# In what sense is the variational energy error quadratic, and can I bound it from both sides?

The variational principle tells me that the mean energy of a trial state is at least the ground-state energy, but not how large the difference is. What is the precise meaning of "the energy error is second order in the state error"? What does a good energy imply about the state, and can I get a lower bound on the energy from my trial function? I would like to see it worked out for Li⁺ with both electrons in one screened 1s orbital.

---

## Answer

There are three separate statements. An identity makes the energy error a quadratic form in the state error. Eckart's inequality bounds the state error by the energy error. Temple's inequality bounds the energy error by the energy variance of the trial state.

### 1. Premises and notation

1. The Hamiltonian $H$ is self-adjoint, and the bottom of its spectrum is a nondegenerate eigenvalue $E_0$ with normalised eigenvector $\psi_0$.
2. The rest of the spectrum, discrete or continuous, has the infimum $E_1>E_0$.
3. The trial state $\psi$ is normalised and lies in the domain of $H$. Its phase is chosen so that the overlap $S=\langle\psi_0|\psi\rangle$ is real and non-negative.

The Rayleigh quotient and the variance are

$$E=\langle\psi|H\psi\rangle,\qquad s^2=\|(H-E)\psi\|^2=\|H\psi\|^2-E^2 .$$

Thus $s$ is the norm of the residual of the Schrödinger equation, and premise 3 makes it finite.

By the spectral theorem, $\psi$ defines a probability measure $\mu$ on the spectrum of $H$, with

$$\int d\mu=1,\qquad \int\varepsilon\,d\mu=E,\qquad \int\varepsilon^2\,d\mu=E^2+s^2 . \tag{1}$$

This measure has weight $S^2$ at $\varepsilon=E_0$, and the remaining weight $w=1-S^2$ lies in $[E_1,\infty)$.

The state error is $\delta=\psi-\psi_0$. Its squared norm is $\|\delta\|^2=2(1-S)=2w/(1+S)$, and $0\le S\le1$ gives

$$w\le\|\delta\|^2\le 2w . \tag{2}$$

So $w$ measures the square of the state error.

### 2. The energy error is a quadratic form

Insert $\psi=\psi_0+\delta$ into $E-E_0=\langle\psi|(H-E_0)\psi\rangle$. Since $(H-E_0)\psi_0=0$ and $H$ is self-adjoint, every term containing $\psi_0$ vanishes, including the two terms linear in $\delta$. What remains is

$$E-E_0=\langle\delta|(H-E_0)\delta\rangle\ \ge 0 . \tag{3}$$

The sign follows because $H-E_0$ has no negative spectrum. This is the variational principle.

For $w>0$ write $\psi=S\psi_0+\sqrt w\,\chi$, with $\chi$ normalised and orthogonal to $\psi_0$. The same cancellation gives

$$E-E_0=\kappa\,w,\qquad \kappa=\langle\chi|(H-E_0)\chi\rangle . \tag{4}$$

For a fixed direction $\chi$, or for any family of directions with bounded $\kappa$, equations (2) and (4) show that the energy error is of second order in $\|\delta\|$.

The condition on $\kappa$ cannot be dropped. If $H$ is unbounded above, there are directions $\chi_j$ with $\kappa_j\to\infty$. Choosing $w_j=C/\kappa_j$ with a fixed energy $C>0$ gives states that converge to $\psi_0$ while $E-E_0$ stays equal to $C$.

Equation (3) also yields the variational form of the $2n+1$ theorem. Let $H$ depend on a parameter $\lambda$, and let the normalised trial state be correct through order $n$, so that $\delta=\lambda^{n+1}\eta(\lambda)$. If $\langle\eta|(H-E_0)\eta\rangle$ stays bounded as $\lambda\to0$, then $E-E_0=O(\lambda^{2n+2})$, and the energy is correct through order $2n+1$.

### 3. Eckart's bound

In the integral of $\varepsilon-E_0$ over $\mu$, the point $E_0$ contributes nothing. On the rest of the spectrum the integrand is at least $E_1-E_0$, so

$$E-E_0=\int_{[E_1,\infty)}(\varepsilon-E_0)\,d\mu\ \ge\ (E_1-E_0)\,w .$$

Dividing by the positive gap gives **Eckart's bound**,

$$\boxed{\,1-S^2\le\frac{E-E_0}{E_1-E_0}\,} \tag{5}$$

For $E<E_1$ the right side is less than one, so the trial state has a nonzero overlap with the ground state. With (2), the norm $\|\delta\|$ is at most $\sqrt{2(E-E_0)/(E_1-E_0)}$. Equation (5) limits the state error from above and the energy error from below, so an upper limit on the energy error needs a further inequality.

### 4. Temple's bound

Add a fourth premise: a number $b$ is known with

$$E<b\le E_1 . \tag{6}$$

The polynomial $(\varepsilon-E_0)(\varepsilon-b)$ vanishes at $E_0$. For $\varepsilon\ge E_1$ both factors are non-negative. It is therefore non-negative on the whole spectrum, and integrating it with the moments (1) gives

$$\begin{aligned}0&\le\int(\varepsilon-E_0)(\varepsilon-b)\,d\mu\\&=E^2+s^2-(E_0+b)E+E_0b\\&=s^2-(E-E_0)(b-E).\end{aligned}$$

By (6) we may divide by $b-E$ without reversing the inequality. Together with (3), this gives **Temple's bound** and the two-sided estimate

$$\boxed{\,E-\frac{s^2}{b-E}\le E_0\le E\,} \tag{7}$$

The energy error is thus at most the squared residual norm divided by $b-E$. The lower bound rises with $b$, and its best form, at $b=E_1$, is $E_0\ge E-s^2/(E_1-E)$.

Both inequalities are sharp. Suppose $E_1$ is an eigenvalue with normalised eigenvector $\psi_1$, and take $\psi=\sqrt{1-w}\,\psi_0+\sqrt w\,\psi_1$ with $0<w<1$. With $\Delta=E_1-E_0$,

$$E-E_0=w\Delta,\qquad E_1-E=(1-w)\Delta,\qquad s^2=w(1-w)\Delta^2 .$$

Then (5) is an equality, and so is the lower bound in (7) for $b=E_1$. For this state any $b>E_1$ would put the supposed lower bound above $E_0$. An upper estimate of $E_1$ therefore cannot serve as $b$.

### 5. An overlap bound without $E_0$

Write $D=E-E_0$ and $g=b-E>0$. Since $E_1-E_0\ge b-E_0=D+g$, equation (5) gives $w\le D/(D+g)$. This ratio increases with $D$, and (7) says $D\le s^2/g$. Hence

$$1-S^2\le\frac{s^2}{s^2+(b-E)^2} . \tag{8}$$

Equations (7) and (8) bound both errors in terms of $E$, $s^2$ and $b$.

### 6. Two electrons in a screened orbital

Use atomic units, with energies in hartree and lengths in bohr. Take nonrelativistic electrons and a fixed point nucleus of charge $Z$:

$$H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2-ZU+V,\qquad U=\frac1{r_1}+\frac1{r_2},\qquad V=\frac1{r_{12}} .$$

Work with spin singlets, whose spatial functions are symmetric under exchange. By Kato's theorem, $H$ is self-adjoint on the domain of the kinetic energy and bounded below. The trial state is

$$\psi=\frac{\zeta^3}{\pi}\,e^{-\zeta(r_1+r_2)},\qquad \zeta=Z-\sigma>0,$$

where $\sigma$ is the screening constant. Because $-\tfrac12\nabla^2e^{-\zeta r}=(-\tfrac12\zeta^2+\zeta/r)\,e^{-\zeta r}$ is square integrable, premise 3 holds, and

$$H\psi=(-\zeta^2-\sigma U+V)\,\psi . \tag{9}$$

So $E$ and $s^2$ are the mean and the variance of the bracket in (9) over the density $\psi^2$.

**The integrals.** With $x=\zeta r$, each electron independently has the radial distribution $4x^2e^{-2x}$. This gives $\langle1/r\rangle=\zeta$ and $\langle1/r^2\rangle=2\zeta^2$, hence $\langle U\rangle=2\zeta$ and $\operatorname{Var}U=2\zeta^2$.

The angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$. Averaging over electron 2 therefore gives $\zeta v(x_1)$, with

$$v(x)=\frac1x\int_0^x4y^2e^{-2y}dy+\int_x^\infty4y\,e^{-2y}dy=\frac{1-(1+x)e^{-2x}}{x}.$$

Averaging over electron 1 then gives

$$\langle V\rangle=\zeta\int_0^\infty4x^2e^{-2x}v\,dx=\left(1-\tfrac14-\tfrac18\right)\zeta=\tfrac58\zeta,$$

$$\langle V/r_1\rangle=\zeta^2\int_0^\infty4x\,e^{-2x}v\,dx=\left(2-1-\tfrac14\right)\zeta^2=\tfrac34\zeta^2 .$$

The angular average of $1/r_{12}^2$ is $(2r_1r_2)^{-1}\ln[(r_1+r_2)/|r_1-r_2|]$. Substitute $u=x_1+x_2$ and $t=(x_1-x_2)/u$, so that $x_1x_2=u^2(1-t^2)/4$ and $dx_1dx_2=\tfrac12u\,du\,dt$. The double integral factorises:

$$\langle V^2\rangle=\zeta^2\int_0^\infty u^3e^{-2u}du\int_{-1}^1(1-t^2)\ln\frac1{|t|}\,dt=\tfrac38\cdot\tfrac{16}9\,\zeta^2=\tfrac23\zeta^2 .$$

It follows that

$$\operatorname{Cov}(U,V)=\left(2\cdot\tfrac34-2\cdot\tfrac58\right)\zeta^2=\tfrac14\zeta^2,\qquad \operatorname{Var}V=\left[\tfrac23-\left(\tfrac58\right)^2\right]\zeta^2=\tfrac{53}{192}\zeta^2 .$$

From (9), $E=-\zeta^2-\sigma\langle U\rangle+\langle V\rangle$ and $s^2=\sigma^2\operatorname{Var}U-2\sigma\operatorname{Cov}(U,V)+\operatorname{Var}V$, that is,

$$E=\zeta^2-2Z\zeta+\tfrac58\zeta,\qquad s^2=\zeta^2\left(2\sigma^2-\tfrac12\sigma+\tfrac{53}{192}\right). \tag{10}$$

Setting $dE/d\zeta=0$ gives the minimum of $E$, where

$$\sigma=\tfrac5{16},\qquad E=-\zeta^2,\qquad s^2=\tfrac{121}{384}\zeta^2 . \tag{11}$$

**The number $b$.** The operator $H-V$ describes two independent hydrogenic electrons. Its ground state $\phi_0$ has energy $-Z^2$, and the rest of its spectrum starts with one electron in each of the first two shells, at

$$b=-\tfrac12Z^2\left(1+\tfrac14\right)=-\tfrac58Z^2 . \tag{12}$$

Since $V\ge0$, every normalised state orthogonal to $\phi_0$ has $\langle H\rangle\ge b$. If the spectral subspace of $H$ below $b$ had two or more dimensions, it would contain such a state with $\langle H\rangle<b$, a contradiction. If $E<b$, that subspace is not empty, so it has dimension one. The single check $E<b$ therefore establishes premises 1 and 2 as well as (6).

**The order of the errors.** For large $Z$, equations (11) and (12) give $(b-E)/Z^2\to\tfrac38$, while $s^2$ grows as $Z^2$. Then (2) and (8) give $\|\delta\|=O(1/Z)$, and (7) gives $(E-E_0)/Z^2=O(1/Z^2)$. A state error of first order in $\lambda=1/Z$ comes with a relative energy error of second order, which is the case $n=0$ of section 2.

### 7. Numbers for Li⁺

For $Z=$ 3, equations (11) and (12) give the following rounded values.

| Quantity | Value |
|---|---|
| Orbital exponent $\zeta$ | 2.6875 bohr⁻¹ |
| Mean energy $E$ | -7.2227 hartree |
| Variance $s^2$ | 2.2759 hartree² |
| Lower bound $b$ on $E_1$ | -5.6250 hartree |
| Margin $b-E$ | 1.5977 hartree |
| Largest allowed energy error $s^2/(b-E)$ | 1.4245 hartree |

The margin is positive, so all the premises hold. Equation (7) encloses the singlet ground-state energy of this Hamiltonian:

> -8.647 hartree $\le E_0\le$ -7.223 hartree.

The lower end lies above the bound $-Z^2=$ −9 hartree that follows from dropping the repulsion. Equation (8) gives $1-S^2\le$ 0.471, so the screened product overlaps the ground state with $S\ge$ 0.727.

The two-sided estimate (7) holds for every exponent with $E<b$, and the plot shows both of its ends against $\zeta$, with $E$ and $s^2$ from (10), $Z=$ 3 and $b=$ -5.625 hartree. The upper bound has a shallow minimum at $\zeta=$ 2.6875 bohr⁻¹, while Temple's bound $E-s^2/(b-E)$ varies much more strongly and is best at a somewhat larger exponent. The energy $E_0$ lies between the two curves, and towards either end of the range Temple's bound falls below the simple bound $-Z^2$.

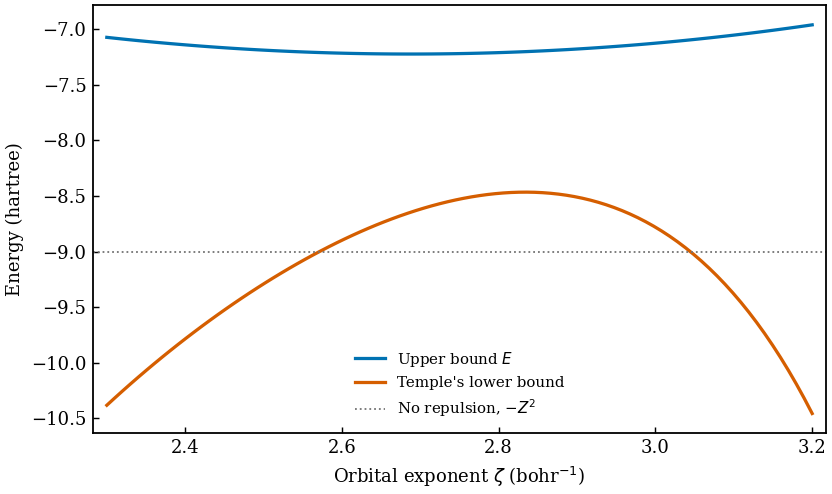

